# Chiral graviton sum rules and bimetric theory

A quantum Hall liquid that is sheared at constant area is excited into states of angular momentum $+2$ or $-2$. Two sum rules tie the strengths of these channels to properties of the ground state. When one gapped mode carries the whole strength, it is an oscillation of a metric, the tensor that sets the shape of the correlations between electrons. This mode is called the chiral graviton.

We derive the sum rules and the mode twice, by perturbation theory on the electrons and by quantising a field theory. We then apply them to the filling factors 2/3 and 3/5.

## Conventions and result

Spin-polarised electrons of charge $-e$ move in the $xy$ plane, in a magnetic field of magnitude $B$ along $-z$. They are confined to the lowest Landau level. We set $\hbar=1$ and take the magnetic length $\ell=\sqrt{\hbar/eB}$ as the unit of length. The level then has $1/2\pi$ orbitals per unit area, and $N$ electrons at filling factor $\nu$ have density $n_0=\nu/2\pi$. Angular momentum is measured along $+z$. The ground state $|0\rangle$ has energy zero, and the excited states $|k\rangle$ have energies $E_k>0$.

**Shift.** On a sphere pierced by $N_\phi$ flux quanta, the lowest Landau level has $N_\phi+1$ orbitals. The shift $\mathcal S$ is defined by the electron number of the uniform ground state:

$$N=\nu(N_\phi+\mathcal S)=\nu(N_\phi+1)+\nu(\mathcal S-1).\tag{1}$$

The last term is the excess over a fraction $\nu$ of the orbitals.

**Strain.** A shear at constant area replaces the squared distance by $g_{ij}\,dx^i dx^j$, with a metric of unit determinant:

$$g=\exp M(h),\qquad M(h)=\begin{pmatrix}h_1&h_2\\h_2&-h_1\end{pmatrix},\qquad h=h_1+ih_2.$$

Rotating the strain by an angle $\theta$ multiplies $h$ by $e^{2i\theta}$. A nonuniform strain has a Gaussian curvature $K$, which to first order is

$$K=\tfrac12\left[(\partial_x^2-\partial_y^2)h_1+2\partial_x\partial_yh_2\right].$$

Write $h=\sum_{\mathbf q}h_{\mathbf q}e^{i\mathbf q\cdot\mathbf x}$ and $h^*=\sum_{\mathbf q}\bar h_{\mathbf q}e^{i\mathbf q\cdot\mathbf x}$, and let $Q=q_x+iq_y$. The Fourier amplitude of the curvature is then

$$K_{\mathbf q}=-\tfrac14\left(Q^{*2}h_{\mathbf q}+Q^2\bar h_{\mathbf q}\right).\tag{2}$$

By the Gauss–Bonnet theorem, $\int K\,dA=4\pi$ for any smooth metric on a sphere.

**Stress.** The stress tensor is defined by the first-order change of the Hamiltonian, $\delta H=\tfrac12\int T_{ij}\,\delta g_{ij}\,d^2x$. For a shear this reads

$$\delta H=\int\left(hT_-+h^*T_+\right)d^2x,\qquad T_\mp=\tfrac14\left(T_{xx}-T_{yy}\mp2iT_{xy}\right).\tag{3}$$

Operators are transformed as $O(\mathbf q)=\int e^{-i\mathbf q\cdot\mathbf x}O(\mathbf x)\,d^2x$, so $T_\mp(\mathbf q)^\dagger=T_\pm(-\mathbf q)$. The two spectral densities per particle, and their moments $I_\mp$, are

$$\rho_\mp(\omega)=\lim_{q\to0}\frac1N\sum_k\left|\langle k|T_\mp(\mathbf q)|0\rangle\right|^2\delta(\omega-E_k),\qquad I_\mp=\int_0^\infty\frac{\rho_\mp}{\omega^2}\,d\omega.\tag{4}$$

The limit of large $N$ is taken before $q\to0$.

**Structure factor.** The guiding centre $\mathbf R=(X,Y)$ of an electron is the centre of its cyclotron orbit, and $[X,Y]=-i$. The guiding-centre density is $n(\mathbf q)=\sum_je^{-i\mathbf q\cdot\mathbf R_j}$. Its mean square fluctuation at $q\neq0$ defines the coefficient $s_4$:

$$s(q)=\frac1N\langle0|n(-\mathbf q)\,n(\mathbf q)|0\rangle=s_4\,q^4+\dots$$

Both routes will show that the expansion starts at $q^4$.

**Result.** The two sum rules are

$$\int_0^\infty\frac{\rho_--\rho_+}{\omega^2}\,d\omega=\frac{\mathcal S-1}{8},\qquad\int_0^\infty\frac{\rho_-+\rho_+}{\omega^2}\,d\omega=s_4.\tag{5}$$

Let $\sigma=(\mathcal S-1)/2$ be nonzero. If one mode carries all the weight, the two components of a dynamical metric are canonically conjugate. The mode is gapped, its angular momentum is $-2\,\mathrm{sgn}\,\sigma$, and $s_4=|\sigma|/4$.

## Route 1: perturbation theory on the electrons

The plan is to express the density through the stress. The density fluctuation then gives the sum $I_-+I_+$, and the density induced by curvature gives the difference.

### Step 1. The stress of a pair

For two electrons, introduce the centre $\mathbf C=(\mathbf R_1+\mathbf R_2)/2$ and the separation $\mathbf r=\mathbf R_1-\mathbf R_2$. They commute with each other, and $[r_x,r_y]=-2i$. The combinations

$$a=\tfrac12(r_x-ir_y),\qquad a^\dagger=\tfrac12(r_x+ir_y)$$

therefore obey $[a,a^\dagger]=1$. The operator $m=a^\dagger a=(r^2-2)/4$ is the relative angular momentum of the pair.

The kinetic energy is constant within a Landau level and is dropped. For an isotropic pair interaction the Hamiltonian is $H=\sum_{\rm pairs}V(m)$, up to a constant. A strain replaces $r^2$ by $g_{ij}r_ir_j$. To first order this changes $m$ by

$$\delta m=\tfrac12\left(ha^2+h^*a^{\dagger2}\right)=[G,m],\qquad G=\tfrac14\left(ha^2-h^*a^{\dagger2}\right).$$

Because the change is a commutator, any function of $m$ changes in the same way: $\delta V=[G,V]$. Let each pair feel the strain at its centre. Comparison with (3) gives

$$T_\mp(\mathbf q)=\sum_{\rm pairs}e^{-i\mathbf q\cdot\mathbf C}\,t_\mp,\qquad t_-=\tfrac14[a^2,V],\qquad t_+=\tfrac14[V,a^{\dagger2}].\tag{6}$$

At $q=0$, $T_-$ lowers the angular momentum by 2 and $T_+$ raises it by 2. Thus $\rho_-$ counts excitations of angular momentum $-2$, and $\rho_+$ counts those of $+2$.

A correlation of $T_-$ with $T_-$, or of $T_+$ with $T_+$, changes by a phase $e^{\pm4i\theta}$ under rotation. In an isotropic ground state it must vanish as $q\to0$. We call this the selection rule.

### Step 2. The density moves by the stress

The interaction of a pair commutes with the coordinates of all other electrons. The pair's own part of $n(\mathbf q)$ is $2e^{-i\mathbf q\cdot\mathbf C}\cos(\mathbf q\cdot\mathbf r/2)$. For a short-range interaction we expand the cosine inside the commutator:

$$[H,n(\mathbf q)]=-\tfrac14\sum_{\rm pairs}e^{-i\mathbf q\cdot\mathbf C}\,[V,(\mathbf q\cdot\mathbf r)^2]+O(q^4).$$

Since $\mathbf q\cdot\mathbf r=Qa+Q^*a^\dagger$, its square is $Q^2a^2+Q^{*2}a^{\dagger2}+q^2(2m+1)$. The last term commutes with $V$, and the other two reproduce (6). To leading order,

$$[H,n(\mathbf q)]=W(\mathbf q),\qquad W(\mathbf q)=Q^2T_-(\mathbf q)-Q^{*2}T_+(\mathbf q).$$

Taking matrix elements between energy eigenstates gives

$$\langle k|n(\mathbf q)|0\rangle=\frac{\langle k|W(\mathbf q)|0\rangle}{E_k},\qquad\langle0|n(\mathbf q)|k\rangle=-\frac{\langle0|W(\mathbf q)|k\rangle}{E_k}.\tag{7}$$

### Step 3. The sum of the channels

Insert the excited states into the definition of $s(q)$ and use (7). The selection rule removes the cross terms, and $|Q^2|^2=q^4$, so

$$s(q)=\frac1N\sum_k\frac{|\langle k|W(\mathbf q)|0\rangle|^2}{E_k^2}=q^4\,(I_-+I_+)+\dots$$

The gap keeps the denominators away from zero. Hence $s_4=I_-+I_+$, which is the second sum rule.

### Step 4. The density induced by curvature

Apply a static, slowly varying strain. By (3), the perturbation is

$$\delta H=\sum_{\mathbf q}\left[h_{\mathbf q}T_-(-\mathbf q)+\bar h_{\mathbf q}T_+(-\mathbf q)\right].$$

First-order perturbation theory gives the change in density:

$$\delta\langle n(\mathbf q)\rangle=-\sum_k\frac{\langle0|n(\mathbf q)|k\rangle\langle k|\delta H|0\rangle+\langle0|\delta H|k\rangle\langle k|n(\mathbf q)|0\rangle}{E_k}.$$

Substituting (7) supplies a second factor $1/E_k$, so the moments $I_\mp$ appear. Translation invariance selects the strain amplitudes with the same $\mathbf q$, and the selection rule pairs each $T_-$ with a $T_+$. The two terms become

$$\delta\langle n(\mathbf q)\rangle=N\left(Q^2\bar h_{\mathbf q}I_+-Q^{*2}h_{\mathbf q}I_-\right)-N\left(Q^2\bar h_{\mathbf q}I_--Q^{*2}h_{\mathbf q}I_+\right).$$

Their sum is $-N(I_--I_+)(Q^{*2}h_{\mathbf q}+Q^2\bar h_{\mathbf q})$, which by (2) equals $4N(I_--I_+)K_{\mathbf q}$. Dividing by the area and returning to real space, we find

$$\delta n(\mathbf x)=4n_0\,(I_--I_+)\,K(\mathbf x).\tag{8}$$

The liquid gathers extra electrons in proportion to the curvature, with a coefficient set by the imbalance of the two channels.

### Step 5. Counting on the sphere

We now use a premise of locality. On a gently curved surface, the density is $\nu$ times the density of orbitals plus a local function of the metric, and that function does not depend on the choice of area-preserving coordinates. At second order in gradients, a scalar built from the metric is a multiple of $K$. The coefficient found in (8) therefore holds on a large sphere as well.

Integrating (8) over the sphere must give the excess in (1):

$$4\,\frac{\nu}{2\pi}\,(I_--I_+)\,4\pi=\nu(\mathcal S-1).$$

Hence $I_--I_+=(\mathcal S-1)/8$, which is the first sum rule. Both moments are non-negative, so the two rules together imply

$$s_4=\frac{|\mathcal S-1|}{8}+2\min(I_-,I_+)\ \ge\ \frac{|\mathcal S-1|}{8}.\tag{9}$$

The bound is reached when one channel is empty.

### Step 6. The metric as a coordinate

Let $|\psi(u)\rangle$ be the normalised ground state for a uniform strain $u=u_1+iu_2$. To first order,

$$|\psi\rangle=|0\rangle+u|\varphi_-\rangle+u^*|\varphi_+\rangle,\qquad|\varphi_\mp\rangle=-\sum_k|k\rangle\frac{\langle k|T_\mp(0)|0\rangle}{E_k}.$$

The vectors $|\varphi_\mp\rangle$ are orthogonal by the selection rule, and their squared norms are $NI_\mp$.

Use $|\psi(u(t))\rangle$ as a trial state for the unstrained Hamiltonian. Now $u$ describes the shape of the correlations inside the liquid. The time-dependent variational principle has the Lagrangian $L=i\langle\psi|\dot\psi\rangle-\langle\psi|H|\psi\rangle$. Its first term is $iN(I_-u^*\dot u+I_+u\dot u^*)$, up to a total time derivative. Dropping total derivatives, we obtain at second order

$$\frac LN=-(I_--I_+)(u_1\dot u_2-u_2\dot u_1)-|u|^2\int_0^\infty\frac{\rho_-+\rho_+}{\omega}\,d\omega.$$

The first sum rule fixes the first coefficient as $\sigma/4$.

Suppose that all the weight lies in one channel at one frequency $\Delta$. The first sum rule says that this channel is $\rho_-$ for $\sigma>0$ and $\rho_+$ for $\sigma<0$, and that its moment is $|\sigma|/4$. The second gives $s_4=|\sigma|/4$. The remaining integral is $\Delta|\sigma|/4$, so

$$\frac LN=-\frac\sigma4(u_1\dot u_2-u_2\dot u_1)-\frac{|\sigma|\Delta}{4}|u|^2.\tag{10}$$

This Lagrangian is of first order in time derivatives, so $u_1$ and $u_2$ form one coordinate and its momentum. Its equation of motion, $\dot u=-i\,\mathrm{sgn}(\sigma)\,\Delta\,u$, describes one mode of frequency $\Delta$ with a definite sense of rotation.

## Route 2: quantising the bimetric field theory

This route starts from an action and uses no result of Route 1. There are two metrics: the imposed metric $g$, and a dynamical metric $\hat g=\exp M(u)$ that belongs to the liquid. The coefficient $\sigma$ starts as a free, nonzero parameter.

### Step 1. The connection of a metric

Write $\hat g=E^{\mathsf T}E$ with $E=\exp[M(u)/2]$. The rows of $E$ define an orthonormal frame $e^b=E_{bj}\,dx^j$ at each point. The spin connection $\hat\omega_\mu$ records how this frame turns from place to place and in time. We fix its sign by

$$de^1=-\hat\omega\wedge e^2,\qquad de^2=\hat\omega\wedge e^1,\qquad\hat\omega_t=\tfrac12\left[(\dot EE^{-1})_{21}-(\dot EE^{-1})_{12}\right],$$

where $d$ and $\wedge$ act in space. Turning the frame by an angle $\alpha$ changes $\hat\omega_\mu$ by $-\partial_\mu\alpha$.

Inserting $E=1+M/2$ in the first two equations gives, to first order,

$$\hat\omega_x=\tfrac12(\partial_yu_1-\partial_xu_2),\qquad\hat\omega_y=\tfrac12(\partial_xu_1+\partial_yu_2).$$

The curl $\partial_x\hat\omega_y-\partial_y\hat\omega_x$ is the curvature $\hat K$ of $\hat g$, given by (2) with $u$ in place of $h$.

The time component starts at second order. The matrix $\dot M$ is symmetric and $M^2$ is a multiple of the identity, so the antisymmetric part of $\dot EE^{-1}$ comes from $-\dot MM/4$. This gives

$$\hat\omega_t=-\tfrac14(u_1\dot u_2-u_2\dot u_1).\tag{11}$$

### Step 2. The action and the shift

Let $A_\mu$ be the electromagnetic potential with the electron charge absorbed. The particle density is then $n=\delta\int\mathcal L/\delta A_t$, and the field is $b=\partial_xA_y-\partial_yA_x=1$. Abbreviate $\epsilon^{\mu\nu\lambda}A_\mu\partial_\nu\hat\omega_\lambda$ as $A\,d\hat\omega$, with $\epsilon^{txy}=1$, and let $w_\mu$ be the spin connection of $g$. We postulate

$$\mathcal L=\frac{\nu}{4\pi}A\,dA+\frac{\nu}{4\pi}A\,dw+\frac{\nu\sigma}{2\pi}A\,d\hat\omega-\frac{n_0\kappa}{2}|u-h|^2.\tag{12}$$

The first three terms change by total derivatives under gauge transformations and frame rotations. The third is the bimetric term. The fourth is the rotation-invariant quadratic energy for a mismatch between the metrics, with a stiffness $\kappa>0$ per particle.

Varying $A_t$ gives the density:

$$n=\frac{\nu}{2\pi}\left(b+\frac K2\right)+\frac{\nu\sigma}{2\pi}\hat K.\tag{13}$$

On a sphere the first part integrates to $\nu(N_\phi+1)$, so the first two terms of (12) represent a fraction $\nu$ of the orbitals. The Gauss–Bonnet theorem applies to $\hat g$ too, and the last part integrates to $2\nu\sigma$. Comparison with (1) fixes

$$\sigma=\frac{\mathcal S-1}{2}.\tag{14}$$

### Step 3. The two components are conjugate

Return to the plane, with a uniform magnetic field and no electric field. Integration by parts turns $A\,d\hat\omega$ into $\hat\omega\,dA=b\,\hat\omega_t$. By (11), the part of (12) that contains $u$ is

$$\mathcal L=-\frac{n_0\sigma}{4}(u_1\dot u_2-u_2\dot u_1)-\frac{n_0\kappa}{2}|u-h|^2.\tag{15}$$

Up to a total derivative, the first term is $-(n_0\sigma/2)\,u_1\dot u_2$. The momentum conjugate to $u_2$ is therefore $-(n_0\sigma/2)\,u_1$, and canonical quantisation gives

$$[u_1(\mathbf x),u_2(\mathbf x')]=\frac{2i}{n_0\sigma}\,\delta(\mathbf x-\mathbf x'),\qquad[u(\mathbf x),u^\dagger(\mathbf x')]=\frac{4}{n_0\sigma}\,\delta(\mathbf x-\mathbf x').$$

The two real fields thus make one oscillator at each point. The sign of $\sigma$ decides whether $u$ destroys or creates its quanta. With $[c(\mathbf x),c^\dagger(\mathbf x')]=\delta(\mathbf x-\mathbf x')$,

$$u=\frac{2}{\sqrt{n_0|\sigma|}}\times\begin{cases}c,&\sigma>0,\\c^\dagger,&\sigma<0.\end{cases}\tag{16}$$

### Step 4. Gap and chirality

At $h=0$ the Hamiltonian is the mismatch energy. Inserting (16) and dropping the zero-point constant gives

$$H=\Delta\int c^\dagger c\,d^2x,\qquad\Delta=\frac{2\kappa}{|\sigma|}.\tag{17}$$

There is one mode, with gap $\Delta$.

A rotation of the state by $\theta$ multiplies the uniform part of $\langle u\rangle$ by $e^{2i\theta}$. For quanta of angular momentum $J$, the same rotation multiplies $\langle c\rangle$ by $e^{-iJ\theta}$. Equation (16) then requires $J=-2$ for $\sigma>0$ and $J=+2$ for $\sigma<0$. By (14), the sign of $\mathcal S-1$ sets the chirality.

### Step 5. Spectral densities and structure factor

The part of the Hamiltonian that couples $h$ to the mode is $-(n_0\kappa/2)\int(hu^\dagger+h^*u)\,d^2x$. Comparison with (3) gives

$$T_-=-\frac{n_0\kappa}{2}\,u^\dagger,\qquad T_+=-\frac{n_0\kappa}{2}\,u.$$

For $\sigma>0$, $T_-$ creates a quantum and $T_+$ annihilates the ground state. For $\sigma<0$ the roles are exchanged. A Fourier component of $c^\dagger$ acting on $|0\rangle$ makes a state whose squared norm is the area $N/n_0$. The active channel therefore has

$$\rho(\omega)=\frac1N\left(\frac{n_0\kappa}{2}\right)^2\frac{4}{n_0|\sigma|}\,\frac{N}{n_0}\,\delta(\omega-\Delta)=\frac{|\sigma|}{4}\,\Delta^2\,\delta(\omega-\Delta).\tag{18}$$

Dividing by $\omega^2$ removes the gap, and with it the stiffness:

$$I_--I_+=\frac\sigma4=\frac{\mathcal S-1}{8},\qquad I_-+I_+=\frac{|\sigma|}{4}.$$

The structure factor is a separate calculation. In flat space, (13) gives the density fluctuation $\delta n=n_0\sigma\hat K$, which we identify with that of the guiding centres. By (2),

$$n(\mathbf q)=-\frac{n_0\sigma}{4}\left[Q^{*2}u(\mathbf q)+Q^2u^\dagger(\mathbf q)\right],$$

where $u^\dagger(\mathbf q)$ is the transform of $u^\dagger(\mathbf x)$. One of the two terms creates a quantum and the other annihilates the ground state. Hence

$$s(q)=\frac1N\left(\frac{n_0\sigma}{4}\right)^2q^4\,\frac{4}{n_0|\sigma|}\,\frac{N}{n_0}=\frac{|\sigma|}{4}\,q^4.$$

So $s_4=|\sigma|/4=I_-+I_+$, and both rules in (5) hold.

### Step 6. More than one mode

Give the liquid several independent metrics, each with its own bimetric coefficient $\sigma_j$ and stiffness $\kappa_j$. Their densities add in (13), so $\sum_j\sigma_j=(\mathcal S-1)/2$. Quanta of different fields are orthogonal, so their weights add as well:

$$I_-=\frac14\sum_{\sigma_j>0}\sigma_j,\qquad I_+=\frac14\sum_{\sigma_j<0}|\sigma_j|,\qquad s_4=\frac14\sum_j|\sigma_j|.$$

The difference and the sum of the first two expressions again give (5).

For one field, set $h=0$ and $\kappa=|\sigma|\Delta/2$ in (15), and integrate over the area for uniform $u$. The result is (10), with the same sign. The bimetric term of Route 2 is thus the term $i\langle\psi|\dot\psi\rangle$ of Route 1.

## What each route assumes

**Both routes** assume a uniform, isotropic, gapped liquid of spin-polarised electrons in the lowest Landau level. They take the limit of a large system and then of long wavelength, and they treat the strain in linear response. Both bring in the shift through (1) and the Gauss–Bonnet theorem.

**Route 1** assumes in addition:

- The interaction is an isotropic pair interaction, short-ranged enough for the expansion in Step 2.
- The stress correlations are continuous at $q=0$, and neither density nor stress connects degenerate ground states.
- The density on a curved surface is local in the sense of Step 5.

These premises give the sum rules and the bound (9) for any spectrum above the gap, including a continuum. The equality $s_4=|\sigma|/4$ needs the further premise that one channel is empty. The Lagrangian (10) needs the weight to lie at one frequency as well.

**Route 2** assumes in addition:

- The excitations reached by shear are those of one metric field of unit determinant, or of several independent ones.
- The action is (12), with positive stiffness, expanded to second order in $u$. It contains no further derivatives of $u$.
- The density obtained from $A_t$ is the guiding-centre density at long wavelength.

With one field, the single chirality and $s_4=|\sigma|/4$ are consequences. The gap is an input, through $\kappa$.

## The states at 2/3 and 3/5

We take these liquids to be spin-polarised composite-fermion states. Each electron binds two flux quanta, and the resulting particles see the flux $N_\phi^*=N_\phi-2(N-1)$. They fill $p$ Landau levels on the sphere, where level $j=0,1,\dots$ holds $|N_\phi^*|+1+2j$ states. Summing over the filled levels gives $N=p\,(|N_\phi^*|+p)$. Solving for $N_\phi$ and comparing with (1) yields

$$\nu=\frac{p}{2p\pm1},\qquad\mathcal S=2\pm p,$$

where the sign is that of $N_\phi^*$. The fillings 2/3 and 3/5 take the lower sign, with $p=2$ and $p=3$. The fillings 1/3 and 2/5 take the upper sign, with $p=1$ and $p=2$.

| $\nu$ | $\mathcal S$ | $\sigma$ | $I_--I_+$ | $J$ for one mode | $s_4$ for one mode |
|---|---|---|---|---|---|
| 1/3 | 3 | 1 | 0.250 | −2 | 0.250 |
| 2/3 | 0 | −1/2 | −0.125 | +2 | 0.125 |
| 2/5 | 4 | 3/2 | 0.375 | −2 | 0.375 |
| 3/5 | −1 | −1 | −0.250 | +2 | 0.250 |

The gravitons at 2/3 and 3/5 share one chirality, which is opposite to that at 1/3 and 2/5.

The reversal also follows from exchanging filled and empty orbitals. This maps $N$ to $N'=N_\phi+1-N$, so (1) gives

$$\nu'=1-\nu,\qquad\nu'(\mathcal S'-1)=-\nu(\mathcal S-1).$$

The exchange takes 1/3 to 2/3 and 2/5 to 3/5. The imbalance per orbital, $\nu(I_--I_+)$, keeps its magnitude and changes sign.

**A model channel.** Consider a two-dimensional semiconductor channel with a sheet density of 10¹¹ cm⁻². Give its single mode an assumed gap of 0.6 meV at both fillings, which corresponds to a frequency $\Delta/2\pi\hbar$ of 145 GHz. In ordinary units the field is $B=2\pi\hbar n_0/e\nu$. The stiffness follows from (17) and the integrated weight from (18), with $\omega$ measured as an energy.

| Quantity in the model | $\nu=2/3$ | $\nu=3/5$ |
|---|---|---|
| Field $B$ (T) | 6.20 | 6.89 |
| Magnetic length $\ell$ (nm) | 10.3 | 9.77 |
| Stiffness $\kappa$ (meV) | 0.150 | 0.300 |
| Weight $\int\rho_+\,d\omega$ (meV²) | 0.0450 | 0.0900 |

At both fillings $u\propto e^{i\Delta t/\hbar}$. The axes of the dynamical metric therefore turn counterclockwise, seen from $+z$, at the angular velocity $\Delta/2\hbar$.

Now drop the single-mode premise, and let a fraction $f<1/2$ of $I_-+I_+$ lie in the weaker channel. The sum rules give $(1-2f)\,s_4=|\mathcal S-1|/8$. For an assumed $f$ of 0.1, $s_4$ rises to 0.156 at 2/3 and to 0.312 at 3/5. By (9), the amount by which $s_4$ exceeds $|\sigma|/4$ at these fillings is twice the moment $I_-$ of the channel with angular momentum $-2$.

Compared with the single-mode values $|\sigma|/4$, drawn as horizontal lines, the full $s_4$ is larger by a factor $1/(1-2f)$, as the plot against $f$ shows for 2/3 ($\mathcal S=0$) and 3/5 ($\mathcal S=-1$). Each curve meets its bound (9) only at $f=0$, where the weaker channel is empty. The excess is 25% at the assumed $f$ of 0.1, and $s_4$ reaches twice the bound at $f=1/4$.

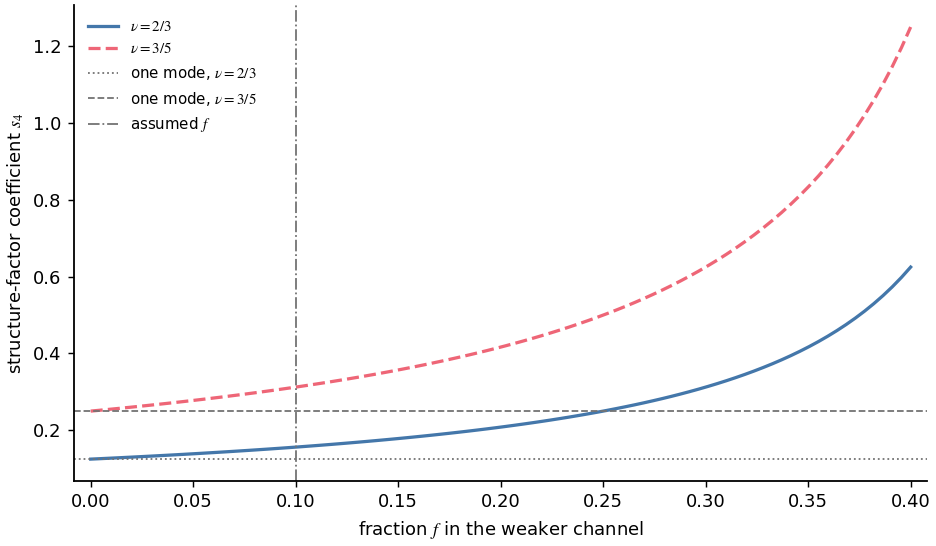

